\textbf{Student.} You claim that the potential well of a delta-doped layer has a closed form. Electrons make the potential and the potential places the electrons, so I expected numerics.

\textbf{Lecturer.} The closed form follows once the premises are fixed. Singly charged donors, all ionised, form a sheet of areal density $n_s$ and zero thickness at $z=0$. There is no other fixed charge, the dielectric constant $\varepsilon_r$ is uniform, and the temperature is zero. Exchange and correlation are left out. Let $V(z)$ be the conduction-band edge, measured from its value far away, so that $V\to0$ as $|z|\to\infty$. The Fermi energy sits at the bulk band edge, $E_F=0$. I write $u=-V$. The Thomas--Fermi premise is that the density at $z$ is that of a uniform gas with Fermi kinetic energy $u(z)$, and zero where $u\le0$.

\textbf{Student.} Silicon has six valleys with anisotropic masses. Which mass goes into that uniform gas?

\textbf{Lecturer.} Take as the model six equivalent parabolic valleys on the cubic axes, with longitudinal mass $m_l$ and transverse mass $m_t$. In one valley the occupied states fill an ellipsoid in $k$ space of volume $(4\pi/3)(2u)^{3/2}(m_l m_t^2)^{1/2}/\hbar^3$. Multiply by $2/(2\pi)^3$ for spin and state density, and by 6 for the valleys:
\begin{equation}
n=\frac{(2m_d u)^{3/2}}{3\pi^2\hbar^3},\qquad m_d=6^{2/3}(m_l m_t^2)^{1/3}.
\label{dos}
\end{equation}
The valleys enter the density through the single mass $m_d$.

\textbf{Student.} And Poisson's equation? I lose signs there.

\textbf{Lecturer.} The electron energy is $V=-e\phi$ and the charge density is $e[n_s\delta(z)-n]$. From $\phi''=-\rho/(\varepsilon_r\varepsilon_0)$ we get
\begin{equation}
u''=\frac{e^2}{\varepsilon_r\varepsilon_0}\,[\,n-n_s\delta(z)\,].
\label{poisson}
\end{equation}
Now choose effective units built on $m_d$:
\begin{equation}
a=\frac{4\pi\varepsilon_r\varepsilon_0\hbar^2}{m_d e^2},\qquad
\mathcal R=\frac{\hbar^2}{2m_d a^2}.
\label{units}
\end{equation}
They give $e^2/(\varepsilon_r\varepsilon_0)=8\pi\mathcal R a$. With lengths in $a$, energies in $\mathcal R$ and $n_s$ in $a^{-2}$, equation \eqref{dos} reads $n=u^{3/2}/(3\pi^2)$, and for $z\neq0$
\begin{equation}
u''=\frac{8}{3\pi}\,u^{3/2}\quad (u>0),\qquad u''=0\quad (u\le0).
\label{tf}
\end{equation}
Integrating \eqref{poisson} across the sheet gives the slope condition
\begin{equation}
u'(0^+)-u'(0^-)=-8\pi n_s .
\label{jump}
\end{equation}

\textbf{Student.} You could now guess a power law and check it. But that would not tell me whether another solution exists.

\textbf{Lecturer.} Then let us integrate. For $z>0$, \eqref{tf} gives $u''\ge0$, so the slope never decreases. A positive slope anywhere would make $u$ grow without bound, which contradicts $u\to0$. So $u'\le0$, and $u$ falls towards zero from above: $u\ge0$. The slope also tends to zero, since a negative limit would drive $u$ to $-\infty$. Multiply \eqref{tf} by $u'$ and integrate from $z$ to infinity:
\begin{equation}
\frac{u'^2}{2}=\frac{8}{3\pi}\cdot\frac{2}{5}\,u^{5/2}
\quad\Longrightarrow\quad
u'^2=16\,\alpha\,u^{5/2},\qquad \alpha=\frac{2}{15\pi}.
\label{first}
\end{equation}
The slope is not positive, so $u'=-4\sqrt{\alpha}\,u^{5/4}$.

\textbf{Student.} Why can't the gas simply stop at some finite distance? Then $u$ would be zero beyond that edge, and your boundary conditions would still hold.

\textbf{Lecturer.} First, $u(0)>0$. If $u(0)$ were zero, the monotonic fall on both sides would make $u$ zero everywhere, without the kink that \eqref{jump} demands. Starting from $u(0)>0$, as long as $u$ is positive,
\begin{equation}
\frac{d}{dz}\,u^{-1/4}=-\frac14\,u^{-5/4}u'=\sqrt{\alpha}.
\label{linear}
\end{equation}
So $u^{-1/4}$ grows linearly and is finite at every finite $z$. Hence $u$ does not reach zero there, and the gas has no edge. Call the integration constant $z_0/\sqrt{\alpha}$. Then $u^{-1/4}=(\alpha z+z_0)/\sqrt{\alpha}$ for $z>0$. The same argument holds for $z<0$ with $|z|$ in place of $z$, and continuity at the sheet makes the two constants equal:
\begin{equation}
V(z)=-\frac{\alpha^2}{(\alpha|z|+z_0)^4}.
\label{result}
\end{equation}
I never assumed that the well is symmetric; it came out so.

\textbf{Student.} And $z_0$ comes from the kink?

\textbf{Lecturer.} Yes. From \eqref{result}, $u'(0^\pm)=\mp4\alpha^3/z_0^5$. Condition \eqref{jump} becomes $8\alpha^3/z_0^5=8\pi n_s$, so
\begin{equation}
z_0=\left(\frac{\alpha^3}{\pi n_s}\right)^{1/5}.
\label{z0}
\end{equation}

\textbf{Student.} I want to see that the electrons balance the donors. You never imposed it.

\textbf{Lecturer.} The density is
\begin{equation}
n(z)=\frac{u^{3/2}}{3\pi^2}=\frac{\alpha^3}{3\pi^2(\alpha|z|+z_0)^6},
\label{density}
\end{equation}
and the areal density lying farther out than a distance $d$, on both sides together, is
\begin{equation}
2\int_d^\infty n\,dz=\frac{2\alpha^2}{15\pi^2(\alpha d+z_0)^5}
=\frac{\alpha^3}{\pi(\alpha d+z_0)^5}
=n_s\left(1+\frac{\alpha d}{z_0}\right)^{-5}.
\label{outside}
\end{equation}
At $d=0$ this is $n_s$, so the layer is neutral.

\textbf{Student.} Doubling the doping should double the depth, since the field at the sheet doubles.

\textbf{Lecturer.} The field doubles, but the well also narrows, because its length scale $z_0/\alpha$ varies as $n_s^{-1/5}$. The depth is
\begin{equation}
u(0)=\frac{\alpha^2}{z_0^4}=\frac{(\pi n_s)^{4/5}}{\alpha^{2/5}}\propto n_s^{4/5}.
\label{depth}
\end{equation}
Far out, where $\alpha|z|\gg z_0$, \eqref{density} tends to $n=1/(3\pi^2\alpha^3 z^6)$. The tail falls as the inverse sixth power, and its limiting form does not contain $n_s$ at all.

\textbf{Student.} How many subbands does the well bind? I would use Bohr--Sommerfeld quantisation: phase integral equal to $(j+\tfrac12)\pi$, with $j=0,1,2,\dots$

\textbf{Lecturer.} Let the sheet be normal to a cubic axis, so that motion along $z$ separates in every valley. Its mass $m_z$ is $m_l$ in two valleys and $m_t$ in the other four. A subband is bound if its bottom lies below $E=0$. In our units the equation at zero energy is $\psi''+(m_z/m_d)\,u\,\psi=0$. Substitute $y=1+\alpha|z|/z_0$:
\begin{equation}
\frac{d^2\psi}{dy^2}+\frac{x^2}{y^4}\,\psi=0,\qquad
x=\frac{1}{z_0}\sqrt{\frac{m_z}{m_d}} .
\label{zero}
\end{equation}
Your phase integral at zero energy is $\sqrt{m_z/m_d}\int\sqrt{u}\,dz=2x$. Your rule therefore counts the integers $j\ge0$ with $(j+\tfrac12)\pi<2x$. But the half in it comes from two linear turning points, and at zero energy there are none, because $u>0$ everywhere.

\textbf{Student.} So what replaces it?

\textbf{Lecturer.} The solutions of \eqref{zero} itself. Since $u$ is even, bound states are odd or even in $z$, which means $\psi=0$ or $\psi'=0$ at $y=1$. The matching zero-energy solutions are
\begin{equation}
\psi_{\rm odd}=y\sin\!\left(x-\frac{x}{y}\right),\qquad
\psi_{\rm even}=y\cos\!\left(x-\frac{x}{y}+\arctan\frac1x\right).
\label{solutions}
\end{equation}
To check them, note that for any constant $\gamma$ the second derivative of $y\sin(x/y+\gamma)$ is $-x^2y^{-4}$ times the function. The slope of $\psi_{\rm even}$ at $y=1$ is $\cos\gamma-x\sin\gamma$ with $\tan\gamma=1/x$, which is zero.

The potential is bounded and $\int_1^\infty y\cdot y^{-4}\,dy$ converges, so Sturm's oscillation theorem applies on the half-line: the number of bound states of each parity equals the number of zeros of its solution at $y>1$. As $y$ runs from 1 to infinity, $x-x/y$ rises from 0 towards $x$. With $k=1,2,\dots$, the total is
\begin{equation}
N=\#\{k:\ k\pi<x\}+\#\{k:\ (k-\tfrac12)\pi<x+\arctan(1/x)\}.
\label{count}
\end{equation}

\textbf{Student.} That is a recipe. Where is the scaling law?

\textbf{Lecturer.} The number of positive integers below a positive number $t$ is at least $t-1$ and less than $t$. Apply this to both terms, with $0<\arctan(1/x)<\pi/2$:
\begin{equation}
\frac{2x}{\pi}-\frac32<N<\frac{2x}{\pi}+1 .
\label{bounds}
\end{equation}
So for large $x$ the count follows $2x/\pi=(2/\pi z_0)\sqrt{m_z/m_d}$, which grows as $n_s^{1/5}$. For one isotropic valley $m_z=m_d$, and the law is $N\simeq2/(\pi z_0)$.

\textbf{Student.} Put in numbers for phosphorus in silicon.

\textbf{Lecturer.} Take $n_s=$ 1 nm$^{-2}$ and the compiled static dielectric constant $\varepsilon_r=$ 11.7 (Ioffe Institute, 300 K), used here in the zero-temperature model. For the masses I assume the round values $m_l=$ 0.9 and $m_t=$ 0.2 in units of the free-electron mass. The results are therefore those of the model.

Equation \eqref{dos} gives $m_d=$ 1.09 free-electron masses, and \eqref{units} gives $a=$ 0.568 nm and $\mathcal R=$ 108 meV. The dimensionless sheet density is $n_sa^2=$ 0.322, so \eqref{z0} yields $z_0=$ 0.150. The consequences are:
\begin{itemize}
\item The depth of the well, from \eqref{depth}, is 388 meV.
\item The electron density at the sheet, from \eqref{density}, is 1.25 nm$^{-3}$.
\item Half of the electrons lie within $d=(2^{1/5}-1)\,z_0a/\alpha=$ 0.298 nm of the sheet, by \eqref{outside}.
\end{itemize}

For the two valleys with $m_z=m_l$, $x=$ 6.06, and \eqref{count} gives $N=$ 3 per valley. For the four valleys with $m_z=m_t$, $x=$ 2.86 and $N=$ 1 per valley.

\textbf{Student.} My Bohr--Sommerfeld rule gives 4 and 2.

\textbf{Lecturer.} One too many in each case, and the extra level is the one your rule places nearest to zero energy. Counting every valley separately but not spin, the model layer binds 10 subbands.

The plot below shows both counts per valley against $x$, with the two silicon values for $n_s=$ 1 nm$^{-2}$ marked. From the second level on, your rule adds each level at too small an $x$, and both marks fall in intervals where it is one ahead. Elsewhere the two counts can agree, and for the smallest $x$ your rule misses the one level that is always bound.

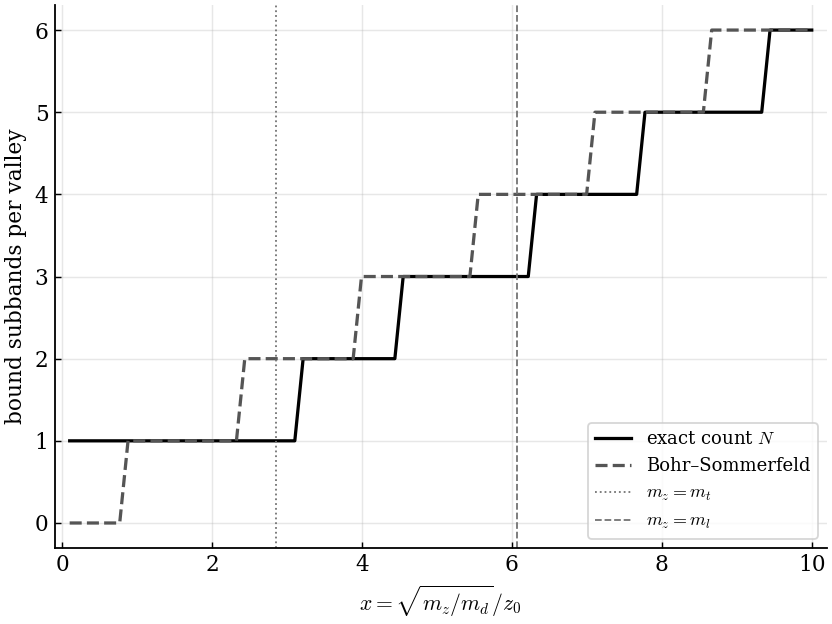

